# Working back from a plasma profile to lifetime and mobility ratio

## The data and the question

I take a model silicon p-i-n diode in the 3300 V class, in steady forward conduction. Its lightly doped middle region runs from the p+ edge at $x=-d$ to the n+ edge at $x=+d$, with $d$ = 180 µm. The current density is $J$ = 100 A/cm², counted positive along $+x$, from p+ to n+. The readings below are made for this exercise and rounded as data are.

| Position | Plasma density (cm⁻³) |
|---|---|
| $x=-d$ | $n_-$ = 3.73 × 10¹⁷ |
| $x=0$ | $n_0$ = 1.30 × 10¹⁷ |
| $x=+d$ | $n_+$ = 1.66 × 10¹⁷ |
| $x=+d/2$ | $n_q$ = 1.19 × 10¹⁷ |

Each reading has an independent relative standard uncertainty $s$ = 1 %, rounding included. The density calibration adds a common relative standard uncertainty $g$ = 3 %, independent of the others. I treat $J$ and $d$ as free of error.

I want the ambipolar diffusion length $L_a$, the high-level lifetime $\tau$, the mobility ratio $b=\mu_n/\mu_p$ and the two diffusivities. The first three readings fix them. I hold back $n_q$ as a test.

## Forward model

My premises are these:

- The problem is one-dimensional and steady.
- The plasma is neutral and far denser than the doping, so $n=p$.
- Recombination in the middle region is $n/\tau$ with constant $\tau$.
- The mobilities are constant, and $D_n/\mu_n=D_p/\mu_p=V_T$, the thermal voltage.
- The emitters are ideal: no electron current enters the p+ layer and no hole current enters the n+ layer.

With elementary charge $q>0$ and field $E$, the currents are

$$J_n=q\mu_n nE+qD_n n',\qquad J_p=q\mu_p nE-qD_p n'.$$

I divide each by its diffusivity and subtract. The field terms are both $qnE/V_T$, so they cancel:

$$\frac{J_n}{D_n}-\frac{J_p}{D_p}=2q\,n'.\tag{1}$$

Continuity gives $J_n'=qn/\tau$ and $J_p'=-qn/\tau$. Differentiating (1) then yields

$$n''=\frac{n}{L_a^2},\qquad L_a^2=D_a\tau,\qquad D_a=\frac{2D_nD_p}{D_n+D_p}.$$

Equation (1) also supplies the edge slopes. At $x=-d$ I have $J_n=0$ and $J_p=J$. At $x=+d$ I have $J_p=0$ and $J_n=J$. Therefore

$$n'(-d)=-\frac{J}{2qD_p},\qquad n'(d)=\frac{J}{2qD_n}.$$

I write $n=A\cosh(x/L_a)+C\sinh(x/L_a)$. Half the difference and half the sum of the edge slopes give

$$\frac{A}{L_a}\sinh\frac{d}{L_a}=\frac{J}{4q}\left(\frac1{D_n}+\frac1{D_p}\right)=\frac{J}{2qD_a},$$

$$\frac{C}{L_a}\cosh\frac{d}{L_a}=\frac{J}{4q}\left(\frac1{D_n}-\frac1{D_p}\right)=-\frac{BJ}{2qD_a},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.$$

Since $L_a/D_a=\tau/L_a$, the profile is

$$n(x)=\frac{J\tau}{2qL_a}\left[\frac{\cosh(x/L_a)}{\sinh(d/L_a)}-B\,\frac{\sinh(x/L_a)}{\cosh(d/L_a)}\right].\tag{2}$$

For $B>0$ the density is higher at the p+ edge. Integrating (2) gives $\int_{-d}^{d}n\,dx=J\tau/q$, in which $B$ has dropped out: the odd term carries the asymmetry and no net charge.

## Inversion

I set $u=d/L_a$ and split the edge readings into

$$S=\frac{n_-+n_+}{2},\qquad \Delta=\frac{n_--n_+}{2}.$$

Equation (2) gives $S=n_0\cosh u$, so

$$u=\operatorname{arcosh}\frac{S}{n_0},\qquad L_a=\frac{d}{u}.\tag{3}$$

The prefactor of (2) equals $n_0\sinh u$. This fixes the lifetime:

$$\tau=\frac{2qd}{J}\,\frac{n_0\sinh u}{u}.\tag{4}$$

The odd part at the edge is $\Delta=Bn_0\sinh u\tanh u$. With $n_0\cosh u=S$ this becomes

$$B=\frac{\Delta S}{S^2-n_0^2},\qquad b=\frac{1+B}{1-B}.\tag{5}$$

Finally $D_a=L_a^2/\tau$, and the definitions of $B$ and $D_a$ give

$$D_n=\frac{D_a}{1-B},\qquad D_p=\frac{D_a}{1+B}.\tag{6}$$

The numbers follow in order. I find $S/n_0$ = 2.07, hence $u$ = 1.36 and $L_a$ = 133 µm. Equation (4) gives $\tau$ = 10.0 µs. Equation (5) gives $B$ = 0.501 and $b$ = 3.00. Equation (6) gives $D_n$ = 35.1 cm²/s and $D_p$ = 11.7 cm²/s.

The bare edge ratio is a different quantity from $b$. From (2),

$$\frac{n_-}{n_+}=\frac{1+B\tanh^2u}{1-B\tanh^2u}.$$

Here it is 2.25, below the inferred $b$. For $B>0$ and finite $u$ it lies below $b$ because $\tanh^2u<1$; it tends to $b$ as $u\to\infty$.

## The reading held back

The even part of the profile is $n_0\cosh(x/L_a)$ and the odd part is $-\Delta\sinh(x/L_a)/\sinh u$. At $x=d/2$, with $c=\cosh(u/2)$,

$$n_q^{\rm pred}=n_0c-\frac{\Delta}{2c}.\tag{7}$$

This gives 1.19 × 10¹⁷ cm⁻³ against the reading of 1.19 × 10¹⁷ cm⁻³. To judge the gap I need the error of the prediction, which follows below. Equation (7) uses the solution of $n''=n/L_a^2$ and the three readings, without the edge slopes. The test therefore addresses the bulk equation and leaves the ideal-emitter premise untested.

The profile drawn through the three readings used also passes close to the one held back, and it lies above its even part on the p+ side and below it on the n+ side. Plotted are (2) and its even part $n_0\cosh(x/L_a)$ with the inferred parameters, at $J$ = 100 A/cm² and $d$ = 180 µm.

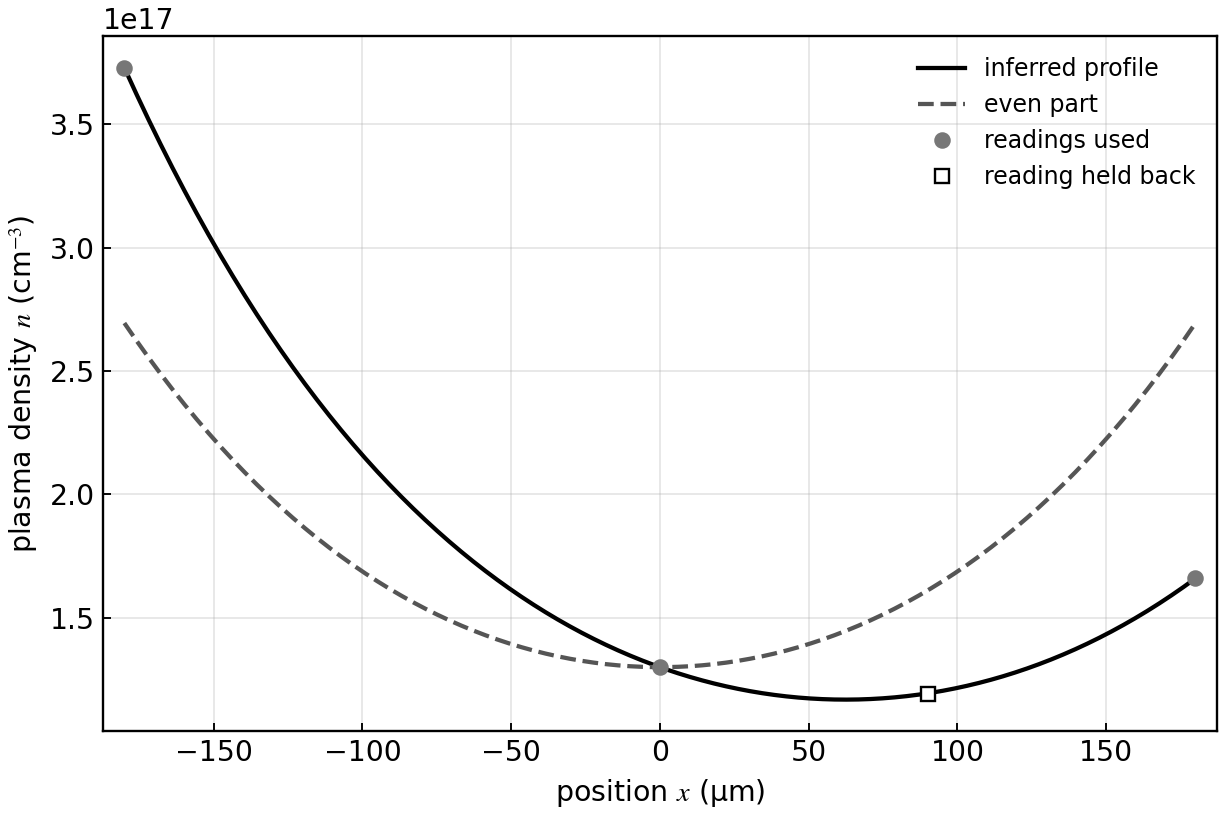

## How reading errors carry through

Let $e_-,e_0,e_+$ be the relative errors of $n_-,n_0,n_+$, and let $w=n_-/(n_-+n_+)$. To first order,

$$\frac{\delta S}{S}=we_-+(1-w)e_+,\qquad \frac{\delta\Delta}{\Delta}=\frac{n_-e_--n_+e_+}{n_--n_+}.$$

Differentiating $\cosh u=S/n_0$ gives

$$\delta u=\coth u\left(\frac{\delta S}{S}-e_0\right),\qquad \frac{\delta L_a}{L_a}=-\frac{\delta u}{u}.$$

The logarithm of (4) then gives

$$\frac{\delta\tau}{\tau}=e_0+\left(\coth u-\frac1u\right)\delta u,$$

and that of (5) gives

$$\frac{\delta B}{B}=\frac{\delta\Delta}{\Delta}-\frac{\cosh^2u+1}{\sinh^2u}\,\frac{\delta S}{S}+\frac{2}{\sinh^2u}\,e_0.\tag{8}$$

For the mobility ratio,

$$\frac{\delta b}{b}=\frac{2B}{1-B^2}\,\frac{\delta B}{B}.$$

From $D_a=Jd/(2qn_0u\sinh u)$ and (6),

$$\frac{\delta D_a}{D_a}=-e_0-\left(\frac1u+\coth u\right)\delta u,$$

$$\frac{\delta D_n}{D_n}=\frac{\delta D_a}{D_a}+\frac{B}{1-B}\frac{\delta B}{B},\qquad
\frac{\delta D_p}{D_p}=\frac{\delta D_a}{D_a}-\frac{B}{1+B}\frac{\delta B}{B}.$$

I collect the coefficients before adding any squares, since the same three errors enter every intermediate quantity. The last column is $s$ times the root of the sum of squared coefficients, without the calibration error.

| Quantity | $e_-$ | $e_0$ | $e_+$ | Relative uncertainty (%) |
|---|---|---|---|---|
| $L_a$ | −0.582 | 0.841 | −0.259 | 1.05 |
| $\tau$ | 0.320 | 0.537 | 0.143 | 0.642 |
| $B$ | 0.690 | 0.606 | −1.30 | 1.59 |
| $b$ | 0.922 | 0.810 | −1.73 | 2.12 |
| $D_n$ | −0.792 | 1.75 | −1.96 | 2.74 |
| $D_p$ | −1.71 | 0.941 | −0.228 | 1.97 |

A calibration error sets $e_-=e_0=e_+$, so its coefficient is the sum along a row. The sum is zero for $L_a$, $B$ and $b$, which depend on density ratios. It is $+1$ for $\tau$ and $-1$ for both diffusivities. For these three I add $g$ in quadrature.

For the reading held back, the differential of (7) is

$$\delta n_q^{\rm pred}=n_0c\,e_0-\frac{\delta\Delta}{2c}+\frac12\left(n_0+\frac{\Delta}{2c^2}\right)\sinh\frac u2\;\delta u.$$

I add the independent error of $n_q$ itself in quadrature. The calibration factor cancels in the ratio of prediction to reading, so I leave it out. The standard uncertainty of the gap is 1.63 × 10¹⁵ cm⁻³, and the gap is 0.24 of it. The reading is consistent with the catenary.

I also try the linear estimate against a finite change. Raising $n_+$ by 1 % and repeating (5) in full gives $b$ = 2.953; the table's coefficient gives 2.952.

## Result

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $L_a$ (µm) | 132.5 | 1.4 |
| $\tau$ (µs) | 10.03 | 0.31 |
| $B$ | 0.501 | 0.008 |
| $b=\mu_n/\mu_p$ | 3.00 | 0.06 |
| $D_n$ (cm²/s) | 35.1 | 1.4 |
| $D_p$ (cm²/s) | 11.7 | 0.4 |

These values belong to the model diode and rest on the premises listed above.

The inferred parameters also locate the plasma minimum. Setting $n'=0$ in (2) gives

$$x_{\min}=L_a\operatorname{artanh}(B\tanh u),$$

which is 62.3 µm from the centre, on the n+ side. The density there is 1.17 × 10¹⁷ cm⁻³, from

$$n_{\min}=n_0\sinh u\,\sqrt{\frac{1}{\sinh^2u}-\frac{B^2}{\cosh^2u}}.$$

Equation (8) shows what a thinner middle region would do to the mobility ratio. The coefficient of $e_0$ is $2/\sinh^2u$, so the relative uncertainty of $B$ is at least $2s/\sinh^2u$. At fixed $s$ this bound grows as $2s/u^2$ when $d/L_a\to0$: the profile flattens, and the edge difference that carries $B$ vanishes with it. In the opposite limit $b\to n_-/n_+$, so $\delta b/b\to e_--e_+$ and the relative uncertainty of $b$ tends to $\sqrt2\,s$.